Free and total charge on a hydrogen-adsorbing electrode: Rh(111) in acid

1. Result and sign conventions

When the reaction H⁺ + e⁻ ⇌ H(ads) is in equilibrium, the slope of the interfacial energy γ against the electrode potential E at fixed pH gives the total charge

Q = −dγ/dE = σ − F Γ_H, (1)

and not the free charge σ. The potential of zero total charge (pztc, E_tc) and the potential of zero free charge (pzfc, E_fc) therefore differ. If adsorbed hydrogen leaves the inner layer unchanged and the double-layer capacitance C is constant,

E_tc − E_fc = F Γ_H(E_tc)/C. (2)

Symbols and signs:
- σ: free charge per area on the metal, with H(ads) counted as a neutral species.
- Γ_i: surface excess of species i in moles per area. Γ_H belongs to H(ads).
- φ_M, φ_S: inner potentials of the bulk metal and the bulk solution.
- E: potential of the metal against a reference electrode of fixed potential, so that dE = d(φ_M − φ_S).
- q: positive charge per area supplied to the metal through the wire. An oxidation current counts as positive.
- F, R, T: Faraday constant, gas constant, temperature.

2. Premises

(a) Temperature, pressure, lattice strain and bulk solution composition, including pH, are fixed. γ is the excess grand potential per area.
(b) The solution contains H⁺, a cation K⁺, an anion A⁻ and water. The ions keep their full charge at the interface.
(c) Hydrogen atoms sit at the surface. Hydrogen dissolved in the metal and molecular hydrogen make no contribution to the excesses.
(d) H⁺ + e⁻ ⇌ H(ads) is in equilibrium, and no other reaction transfers electrons.

Sections 5, 7 and 8 add further premises where they are needed.

3. From the Gibbs adsorption equation to the total charge

Let the metal consist of ions M^z+ and electrons. Under premise (a) the Gibbs adsorption equation reads

dγ = −Γ_e dμ̃_e − Γ_M dμ̃_M − Γ_H⁺ dμ̃_H⁺ − Γ_K dμ̃_K − Γ_A dμ̃_A − Γ_W dμ_W − Γ_H dμ_H. (3)

The tilde marks an electrochemical potential, and W stands for water. The electrons inside adsorbed H atoms are counted in Γ_H and not in Γ_e.

Step 1: metal terms. The bulk metal has fixed composition, so its electrochemical potentials change through φ_M alone:

dμ̃_e = −F dφ_M, dμ̃_M = zF dφ_M.

The free charge is σ = F(zΓ_M − Γ_e). The first two terms of (3) therefore give

FΓ_e dφ_M − zFΓ_M dφ_M = −σ dφ_M.

Step 2: solution terms. At fixed composition dμ_W = 0, while dμ̃_H⁺ = dμ̃_K = F dφ_S and dμ̃_A = −F dφ_S. The interface as a whole is neutral:

σ + F(Γ_H⁺ + Γ_K − Γ_A) = 0.

The ionic terms therefore give

−F(Γ_H⁺ + Γ_K − Γ_A) dφ_S = +σ dφ_S.

Step 3: the hydrogen term. Reaction equilibrium requires

μ_H = μ̃_H⁺ + μ̃_e. (4)

With the differentials of steps 1 and 2,

dμ_H = F dφ_S − F dφ_M = −F dE. (5)

The chemical potential of adsorbed hydrogen is thus tied to E: it falls as E rises. Its term in (3) is −Γ_H dμ_H = +FΓ_H dE.

Step 4: the sum. Adding the three contributions gives

dγ = −σ dE + FΓ_H dE = −(σ − FΓ_H) dE. (6)

This is equation (1).

The role of equilibrium becomes visible when the reaction is blocked and hydrogen is exchanged with a separate reservoir. Then μ_H and E are independent, and steps 1 and 2 leave

dγ = −σ dE − Γ_H dμ_H. (7)

Here the slope at fixed μ_H is −(∂γ/∂E) = σ. Under reaction equilibrium μ_H cannot stay fixed while E changes at fixed pH, and the slope becomes Q.

4. What the total charge means

Divide each adsorbed H atom into a proton assigned to the solution side and an electron assigned to the metal side. The electron excess becomes Γ_e + Γ_H, and the charge on the metal side becomes

F(zΓ_M − Γ_e − Γ_H) = σ − FΓ_H = Q.

Q is therefore the metal-side charge in a bookkeeping that has no neutral H atoms. A replacement of σ by σ + Fa and of Γ_H by Γ_H + a leaves Q unchanged for any a. The curve γ(E) at fixed composition thus does not determine σ and Γ_H separately.

Q also governs the charge in the wire. Let the wire supply q at fixed area while Γ_H changes by ΔΓ_H. Each H atom formed from H⁺ removes one electron from the metal and so raises σ. Hence

Δσ = q + FΔΓ_H, so q = Δσ − FΔΓ_H = ΔQ. (8)

In a potential sweep at rate v that keeps the reaction in equilibrium, the current density is j = dq/dt = v dQ/dE. Integration from a potential E_d gives

Q(E) = Q(E_d) + ∫ (j/v) dE′, from E_d to E. (9)

The sweep fixes Q up to the constant Q(E_d).

5. The two potentials of zero charge

At the pztc, Q = 0, and equation (1) gives

σ(E_tc) = F Γ_H(E_tc). (10)

If hydrogen is present there, the metal carries a positive free charge at zero total charge. At the pzfc, σ = 0 and Q = −FΓ_H(E_fc).

Now add the premise that hydrogen leaves the inner layer unchanged: σ depends on E and not on Γ_H. With C = dσ/dE,

σ(E_tc) − σ(E_fc) = ∫ C dE, from E_fc to E_tc.

The left side is FΓ_H(E_tc) − 0. For constant C the integral is C(E_tc − E_fc), which proves equation (2). Since C and Γ_H are positive, the pztc lies positive of the pzfc. The coverage that enters is the one at the pztc.

6. If hydrogen does change the inner layer

Suppose that adsorbed hydrogen shifts the potential of zero free charge linearly:

σ = C(E − E_b − bΓ_H), (11)

where E_b belongs to the hydrogen-free surface and b is a constant. Setting σ = FΓ_H at the pztc gives

E_tc = E_b + bΓ_H(E_tc) + FΓ_H(E_tc)/C.

Setting σ = 0 at the pzfc gives E_fc = E_b + bΓ_H(E_fc). The difference is

E_tc − E_fc = FΓ_H(E_tc)/C + b[Γ_H(E_tc) − Γ_H(E_fc)]. (12)

Equation (2) is the case b = 0. The correction contains the difference between the two coverages, so a small coverage at the pztc does not by itself make the correction small.

7. Displacement by CO

Hold E at E_d and let CO replace the adsorbed hydrogen. The premises are:
- CO adsorbs as a neutral molecule and is not oxidised or reduced.
- It removes all adsorbed hydrogen, which leaves as H⁺.
- The area and the bulk ionic composition stay fixed.

Equation (8) applies between the initial and final states. In the final state Γ_H = 0, so its total charge equals its free charge, Q_CO = σ_CO. The displaced charge is

q_dis = Q_CO(E_d) − Q(E_d) = FΓ_H(E_d) + σ_CO(E_d) − σ(E_d). (13)

The experiment thus measures a difference of total charges. The constant needed in equation (9) is

Q(E_d) = Q_CO(E_d) − q_dis. (14)

The potential E_0 at which q_dis vanishes satisfies Q(E_0) = Q_CO(E_0). It coincides with the pztc if Q_CO is zero there.

8. A coverage model

To calculate E_tc from equation (10), we use a model for Γ_H as a function of E. Equation (7) restricts the choice. Equality of its mixed second derivatives gives

(∂σ/∂μ_H) at fixed E = (∂Γ_H/∂E) at fixed μ_H.

If σ does not depend on hydrogen, the left side is zero. Then Γ_H depends on μ_H alone. A Frumkin isotherm with constant parameters meets this condition. With Γ_H = Γ_s θ, where Γ_s is the site density in moles per area and θ the coverage,

μ_H = μ° + RT[ln(θ/(1 − θ)) + gθ]. (15)

A positive g describes repulsion. Equation (5) integrates to μ_H − μ° = −F(E − E_H), where E_H is the potential at which μ_H = μ°. Hence

E = E_H − (RT/F)[ln(θ/(1 − θ)) + gθ]. (16)

Interfacial energy. The hydrogen part of γ follows from dγ_H = −Γ_sθ dμ_H. Since dμ_H = RT[1/(θ(1 − θ)) + g] dθ, the integral from θ = 0 is

γ_H = −RTΓ_s ∫ [1/(1 − θ′) + gθ′] dθ′ = RTΓ_s[ln(1 − θ) − gθ²/2].

With σ = C(E − E_fc) the complete function is

γ = γ_0 − C(E − E_fc)²/2 + RTΓ_s[ln(1 − θ) − gθ²/2], (17)

where γ_0 is a constant. Its slope along (16) is −[C(E − E_fc) − FΓ_sθ], in agreement with equation (1).

Capacitance. Differentiation of (16) gives dθ/dE = −(F/RT)/[1/(θ(1 − θ)) + g]. Therefore

dQ/dE = C + C_ads, C_ads = (F²Γ_s/RT)/[1/(θ(1 − θ)) + g]. (18)

Because 1/(θ(1 − θ)) is at least 4, C_ads is positive for g > −4. Q then rises steadily with E and has one zero. Since d²γ/dE² = −dQ/dE < 0, this zero is the maximum of γ.

Equation for the pztc. Setting Q = 0 and inserting (16) gives one equation for the coverage θ_tc:

C{E_H − E_fc − (RT/F)[ln(θ_tc/(1 − θ_tc)) + gθ_tc]} = FΓ_sθ_tc. (19)

Dependence on pH. Let the pH now differ from one solution to another, with E on the scale of the standard hydrogen electrode (SHE). Assume that σ(E), μ° and g do not change and that no liquid-junction potential enters. Equation (4) contains RT ln a(H⁺), so dE_H/dpH = −(RT/F) ln 10. Since θ depends on E − E_H, the condition Q = 0 gives

C dE_tc + C_ads(dE_tc − dE_H) = 0,

and therefore

dE_tc/dpH = −(RT/F) ln 10 · C_ads/(C + C_ads), (20)

with C_ads taken at the pztc. Under these premises the pzfc stays fixed on the SHE scale while the pztc moves.

9. Numerical illustration: a model of Rh(111) in acid

The electrode parameters below are assumed values for a model electrode. The results belong to this model and are not measured properties of Rh(111). Potentials refer to the SHE, the temperature is 298 K, and the pH is fixed.

Assumed parameters:
- adsorption sites per area, N_s = Γ_s N_A (N_A: Avogadro constant): 1.6 × 10¹⁵ cm⁻²
- interaction parameter g: 4
- E_H: 0.10 V
- pzfc, E_fc: 0.05 V
- double-layer capacitance C: 20 µF/cm²
- capacitance of the CO-covered surface, C_CO: 10 µF/cm²
- potential of zero charge of the CO-covered surface, E_CO: 0.9 V

Step 1: charge of a full layer. One H atom per site corresponds to FΓ_s = 256 µC/cm². Equation (2) then reads E_tc − E_fc = (FΓ_s/C)θ_tc with FΓ_s/C = 12.8 V. A coverage of 1/100 at the pztc thus separates the two potentials by 0.128 V.

Step 2: pztc. The numerical solution of equation (19) is θ_tc = 0.0125. The free charge there is

σ(E_tc) = FΓ_sθ_tc = 3.22 µC/cm²,

and the separation is

E_tc − E_fc = FΓ_sθ_tc/C = 0.161 V.

The pztc therefore lies at E_tc = 0.211 V.

Step 3: total charge at the pzfc. Equation (16) gives a coverage of 0.493 at E_fc. The free charge is zero there, but the total charge is Q = −126 µC/cm².

The gap between the free charge σ and the total charge Q narrows as E rises. Both charges are plotted against E for the model electrode at fixed pH, with g = 4 and C = 20 µF/cm². The gap equals FΓ_H, and the vertical lines mark where each charge passes through zero: σ at the pzfc and Q at the pztc.

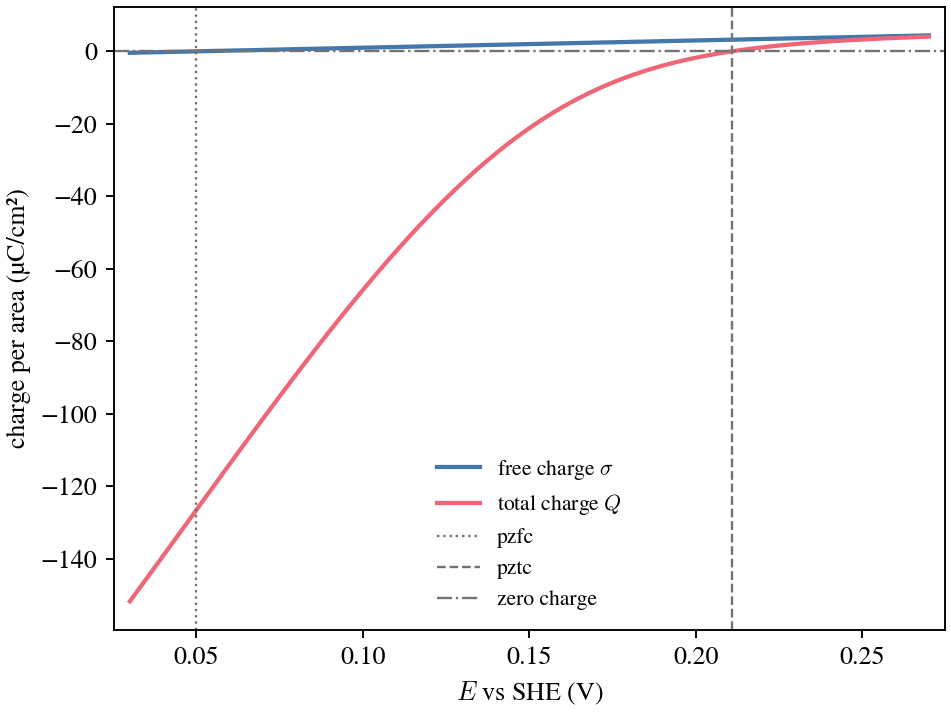

Step 4: displacement at E_d = 0.08 V. The charges are:
- coverage from equation (16): θ = 0.350
- free charge σ = C(E_d − E_fc): 0.600 µC/cm²
- hydrogen term FΓ_H: 89.7 µC/cm²
- total charge Q(E_d): −89.1 µC/cm²
- CO-covered surface, Q_CO = C_CO(E_d − E_CO): −8.20 µC/cm²
- displaced charge q_dis = Q_CO − Q: 80.9 µC/cm²

The positive sign of q_dis means an oxidation current: adsorbed hydrogen leaves as H⁺. Taking −q_dis for Q(E_d) would omit the term Q_CO of equation (14).

Step 5: return to the pztc. By equation (9), a sweep from E_d to E_tc must supply −Q(E_d) = 89.1 µC/cm². Integration of the capacitance (18) between these potentials gives the same charge.

Step 6: potential of zero displacement. The condition Q(E_0) = Q_CO(E_0) gives E_0 = 0.179 V. This lies below E_CO, so Q_CO(E_0) is negative. Since Q rises with E and reaches zero at E_tc, E_0 lies negative of the pztc, here by 31.9 mV.

Step 7: pH dependence. At the pztc C_ads = 118 µF/cm². Equation (20) gives dE_tc/dpH = −50.6 mV per pH unit on the SHE scale, while the pzfc of the model does not move.